## Question: why does a transverse field split the m = ±S doublet only at order 2S?

> I have a spin $S$ with
> $$H=-D S_z^2-hS_x ,\qquad 0<h\ll D .$$
> At $h=0$ the states $m=+S$ and $m=-S$ form a degenerate ground pair. How do I show that the field first couples them at order $2S$, and how do I get the prefactor of the splitting? I then want to use the result for an $S=1$ centre of the NV (nitrogen-vacancy) kind in diamond, where the sign of $D$ is reversed. Does the formula survive that?

## Answer

The splitting is

$$\Delta=\frac{4SD}{(2S-1)!}\left(\frac{h}{2D}\right)^{2S}$$

to leading order in $h/D$ at fixed $S$. Reversing the sign of $D$ keeps its size but makes the pair the top of the spectrum. The problems below build this up.

**Conventions.** Spin operators are dimensionless, and $D$ and $h$ are energies. The states $|m\rangle$ are eigenstates of $S_z$ with the phases that make the elements of $S_\pm$ non-negative. The unperturbed energies are $E_m=-Dm^2$. I write

$$c_m=\langle m-1|S_x|m\rangle=\tfrac12\sqrt{(S+m)(S-m+1)} .$$

---

### Problem 1: the chain of ladder elements

Show that $\langle -S|S_x^k|S\rangle$ vanishes for $k<2S$, and find it for $k=2S$.

**Solution.** Since $S_x=(S_++S_-)/2$, each factor changes $m$ by $+1$ or $-1$. The path from $S$ to $-S$ covers a distance $2S$, so fewer than $2S$ factors give zero.

With $k=2S$ factors every step must go down. One path remains, and its weight is the product of all the $c_m$. Put $j=S-m+1$, which runs from 1 to $2S$, so that $S+m=2S+1-j$:

$$\prod_{m=-S+1}^{S}c_m=\frac1{2^{2S}}\prod_{j=1}^{2S}\sqrt{j\,(2S+1-j)} .$$

Both $j$ and $2S+1-j$ run once through the integers from 1 to $2S$. The square root therefore gives $\sqrt{(2S)!\,(2S)!}$, and

$$\langle -S|S_x^{2S}|S\rangle=\frac{(2S)!}{2^{2S}} .$$

---

### Problem 2: the intermediate denominators

For $S\ge1$, multiply the energy differences $E_S-E_m$ over all states strictly between $m=S$ and $m=-S$.

**Solution.** Each difference is

$$E_S-E_m=-D(S^2-m^2)=-D(S-m)(S+m).$$

Put $j=S-m$, which runs from 1 to $2S-1$. Then $S+m=2S-j$ runs through the same integers in reverse, so

$$\prod_{m=-S+1}^{S-1}(E_S-E_m)=(-D)^{2S-1}\,[(2S-1)!]^2 .$$

---

### Problem 3: reduce the problem to two states

For $S\ge1$, eliminate the intermediate states and find the coupling between $|S\rangle$ and $|-S\rangle$ without expanding in $h$.

**Solution.** Write an eigenstate as $u_+|S\rangle+u_-|-S\rangle+|\phi\rangle$, where $|\phi\rangle$ contains the $2S-1$ intermediate states. Let $H_{QQ}$ be the block of $H$ in that space. If $E$ is not an eigenvalue of $H_{QQ}$, define $G(E)=(E-H_{QQ})^{-1}$. The intermediate part of the Schrödinger equation gives

$$|\phi\rangle=-h\,G(E)\left(c_S u_+|S-1\rangle+c_{-S+1}u_-|-S+1\rangle\right).$$

Inserting this in the other two equations leaves

$$E\begin{pmatrix}u_+\\u_-\end{pmatrix}=\begin{pmatrix}a(E)&t(E)\\t(E)&a(E)\end{pmatrix}\begin{pmatrix}u_+\\u_-\end{pmatrix},$$

$$a(E)=-DS^2+h^2c_S^2\langle S-1|G|S-1\rangle,$$

$$t(E)=h^2c_Sc_{-S+1}\langle -S+1|G|S-1\rangle .$$

The two diagonal entries agree because the flip $F|m\rangle=|-m\rangle$ commutes with $H$: it leaves $S_z^2$ unchanged, and $c_m=c_{1-m}$ makes it leave $S_x$ unchanged.

Now take the corner element of $G$. The matrix $E-H_{QQ}$ is tridiagonal, has size $2S-1$, and has off-diagonal entries $+hc_m$. Deleting its first row and last column leaves a triangular matrix whose diagonal consists of these $2S-2$ entries. The cofactor sign is $(-1)^{2S}$. Together with the two outer factors this gives

$$t(E)=\frac{(-h)^{2S}\prod_m c_m}{\det(E-H_{QQ})}=\frac{(-h)^{2S}\,(2S)!}{2^{2S}\det(E-H_{QQ})} .$$

For $S=1$ the intermediate space is the single state $|0\rangle$, the matrix is a number, and the same formula holds.

---

### Problem 4: the splitting

Find the leading splitting of the pair as $h/D\to0$ at fixed $S$, and say which combination lies lower.

**Solution.** Because $F$ commutes with $H$, eigenstates can be chosen symmetric ($u_+=u_-$) or antisymmetric ($u_+=-u_-$). One eigenvalue of each kind tends to $E_S=-DS^2$ as $h\to0$. They obey

$$E_s=a(E_s)+t(E_s),\qquad E_a=a(E_a)-t(E_a).$$

Near $E_S$ the matrix $G$ stays bounded for small $h$, because the intermediate levels lie a finite distance away. Three consequences follow.

- Both eigenvalues are $E_S+O(h^2/D)$.
- The slope of $a$ is small: $a'(E)=-h^2c_S^2\langle S-1|G^2|S-1\rangle=O(h^2/D^2)$.
- A tridiagonal determinant contains its symmetric off-diagonal entries as squares. So $\det(E-H_{QQ})$ equals the product of Problem 2 times $1+O(h^2/D^2)$ at both eigenvalues.

Subtract the two equations:

$$E_s-E_a=[a(E_s)-a(E_a)]+t(E_s)+t(E_a).$$

The bracket is $O(h^2/D^2)$ times $E_s-E_a$ itself, so it changes the result by a relative amount $O(h^2/D^2)$. The common shift of the pair, which starts at order $h^2$, thus drops out of the leading splitting. What remains is

$$E_s-E_a=2\,\frac{(-h)^{2S}(2S)!}{2^{2S}(-D)^{2S-1}[(2S-1)!]^2}\left[1+O\!\left(\frac{h^2}{D^2}\right)\right].$$

The signs combine to $(-1)^{4S-1}=-1$, and $(2S)!/(2S-1)!=2S$. Hence

$$E_a-E_s=\Delta\left[1+O\!\left(\frac{h^2}{D^2}\right)\right],\qquad \boxed{\Delta=\frac{4SD}{(2S-1)!}\left(\frac{h}{2D}\right)^{2S}}$$

with the symmetric combination lower. For $S=1/2$ there are no intermediate states, and $H=-D/4-hS_x$ splits by $h$. The boxed formula gives the same.

---

### Problem 5: check the prefactor

Compare the formula with closed solutions for $S=1$ and $S=3/2$, and with numerical diagonalisation.

**Solution.** For $S=1$ the antisymmetric state has energy $-D$. The symmetric state couples to $|0\rangle$ through $-h$, so the lower symmetric energy is $-D/2-\sqrt{D^2/4+h^2}$. Therefore

$$E_a-E_s=\sqrt{\frac{D^2}{4}+h^2}-\frac D2=\frac{h^2}{D}+O\!\left(\frac{h^4}{D^3}\right),$$

and the formula gives $\Delta=h^2/D$.

For $S=3/2$ the flip separates $H$ into two blocks,

$$\begin{pmatrix}-\frac94D&-\frac{\sqrt3}2h\\[2pt]-\frac{\sqrt3}2h&-\frac14D\mp h\end{pmatrix},$$

with the upper sign for the symmetric block. Their lower eigenvalues are

$$-\tfrac54D\mp\tfrac12h-\sqrt{D^2\mp Dh+h^2}.$$

The difference is

$$E_a-E_s=h-\sqrt{D^2+Dh+h^2}+\sqrt{D^2-Dh+h^2}=\frac{3h^3}{8D^2}+O\!\left(\frac{h^5}{D^4}\right).$$

The terms linear in $h$ cancel, and the cubic term equals $\Delta$ for $S=3/2$.

The plot below shows the splitting of the pair against $h/D$ on logarithmic axes, from diagonalisation and from the boxed formula, for $S=1$, $3/2$ and $2$. At small $h/D$ the two curves for each spin merge into a straight line of slope $2S$, so a larger spin has a steeper line. As $h$ approaches and passes $D$, the diagonalised splitting falls visibly below the formula.

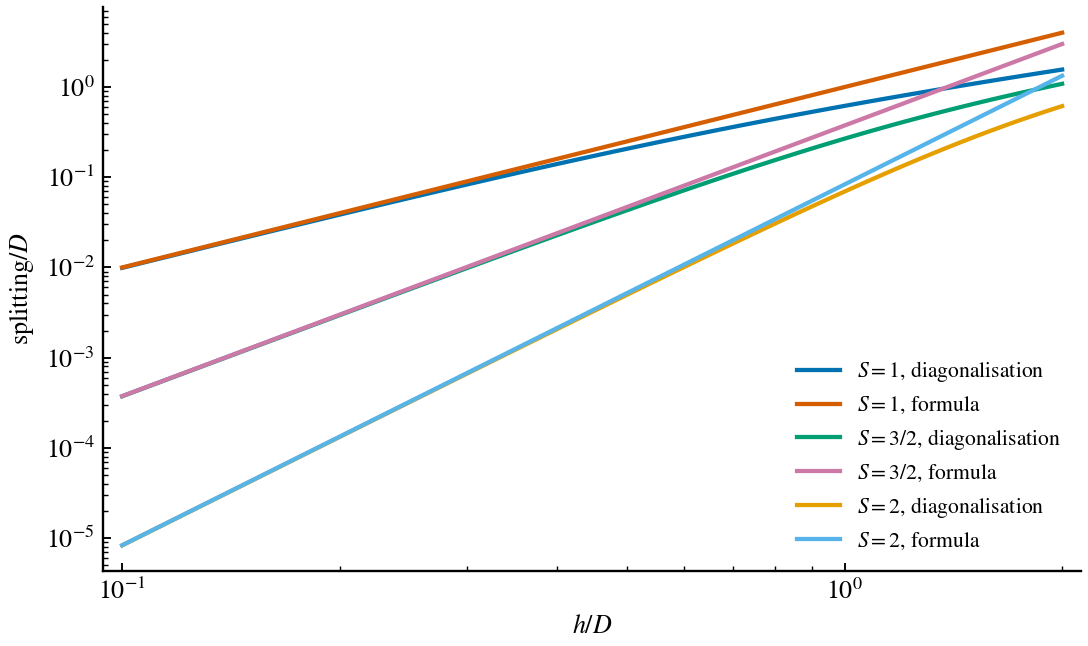

Diagonalising the full $(2S+1)$-dimensional matrix at $h/D=$ 0.1 gives:

| $S$ | $\Delta/D$, formula | splitting$/D$, diagonalisation | diagonalisation / formula |
|---|---|---|---|
| 1 | 0.0100 | 0.00990 | 0.9902 |
| 3/2 | 3.75 × 10⁻⁴ | 3.74 × 10⁻⁴ | 0.9969 |
| 2 | 8.33 × 10⁻⁶ | 8.32 × 10⁻⁶ | 0.9983 |
| 5/2 | 1.30 × 10⁻⁷ | 1.30 × 10⁻⁷ | 0.9989 |

---

### Problem 6: reverse the sign of D

Let $H'=+KS_z^2-hS_x$ with $K>0$. What happens to the pair $m=\pm S$?

**Solution.** For $S\ge1$ the pair now has the highest unperturbed energy, $KS^2$. Problems 2 to 4 used that the denominators are nonzero, not that they are negative, so set $D=-K$ in the expression for $E_s-E_a$ that precedes the combination of signs:

$$E_s-E_a=(-1)^{2S}\,\frac{4SK}{(2S-1)!}\left(\frac h{2K}\right)^{2S}\left[1+O\!\left(\frac{h^2}{K^2}\right)\right].$$

The size of the splitting is the boxed formula with $D$ replaced by $K=|D|$. For integer $S$ the order of the two states is reversed, and the symmetric one lies higher. For half-integer $S$ the symmetric one stays lower.

---

### Problem 7: the spin-1 centre in a transverse field

Take a model $S=1$ centre of the NV kind, with $H'=KS_z^2-hS_x$ and no further terms. Assume $K/(2\pi\hbar)=$ 3 GHz and an assumed isotropic $g=$ 2. The field $B$ is perpendicular to the centre's axis $z$. With the $x$ axis opposite to the field, the Zeeman energy $g\mu_B\mathbf B\cdot\mathbf S$ becomes $-hS_x$ with $h=g\mu_BB$.

Find the levels, the splitting of the upper pair, the field up to which the leading formula is good to a relative error of 0.01, and the transition frequencies from the ground state.

**Solution.** The antisymmetric state $(|1\rangle-|-1\rangle)/\sqrt2$ has no coupling to $|0\rangle$ and stays at $K$. The symmetric state and $|0\rangle$ form the block

$$\begin{pmatrix}K&-h\\-h&0\end{pmatrix}.$$

With

$$\delta=\sqrt{\frac{K^2}{4}+h^2}-\frac K2,$$

the three levels are

$$-\delta,\qquad K,\qquad K+\delta .$$

The former $m=\pm1$ pair is split by $\delta$, with the symmetric state on top, as Problem 6 requires for integer $S$. The second-order process runs through $|0\rangle$, which lies below the pair and pushes the symmetric state up.

The definition of $\delta$ implies $\delta(K+\delta)=h^2$, so

$$\delta=\frac{h^2}{K+\delta},\qquad \frac{h^2/K}{\delta}-1=\frac{\delta}{K}.$$

The leading formula $\Delta=h^2/K$ therefore overestimates the splitting by the relative amount $\delta/K$. For the model centre:

| $B$ (mT) | $h/(2\pi\hbar)$ (MHz) | $\Delta/(2\pi\hbar)$ (MHz) | $\delta/(2\pi\hbar)$ (MHz) | overestimate (%) |
|---|---|---|---|---|
| 3 | 84.0 | 2.35 | 2.35 | 0.0783 |
| 10 | 280 | 26.1 | 25.9 | 0.863 |
| 30 | 840 | 235 | 219 | 7.30 |

Setting $\delta/K=\varepsilon$ in $\delta(K+\delta)=h^2$ gives the field at which the overestimate reaches $\varepsilon$:

$$B_\varepsilon=\frac{K}{g\mu_B}\sqrt{\varepsilon(1+\varepsilon)} .$$

For $\varepsilon=$ 0.01 this is 10.8 mT. Since $\delta$ grows with $h$, the error is smaller at every lower field.

The transitions from the ground level $-\delta$ have energies

$$\epsilon_1=K+\delta,\qquad \epsilon_2=K+2\delta .$$

At 10 mT the corresponding frequencies are 3.0259 GHz and 3.0518 GHz. Both lie above the zero-field value $K/(2\pi\hbar)$, and their separation is $\delta/(2\pi\hbar)$.

The two energies also determine the model's parameters:

$$K=2\epsilon_1-\epsilon_2,\qquad h=\sqrt{\epsilon_1(\epsilon_2-\epsilon_1)} .$$

The second relation follows from $h^2=\delta(K+\delta)$. In this purely transverse geometry it gives the field from the two transition energies and $g$, without a separate value of $K$ and without expanding in $h/K$.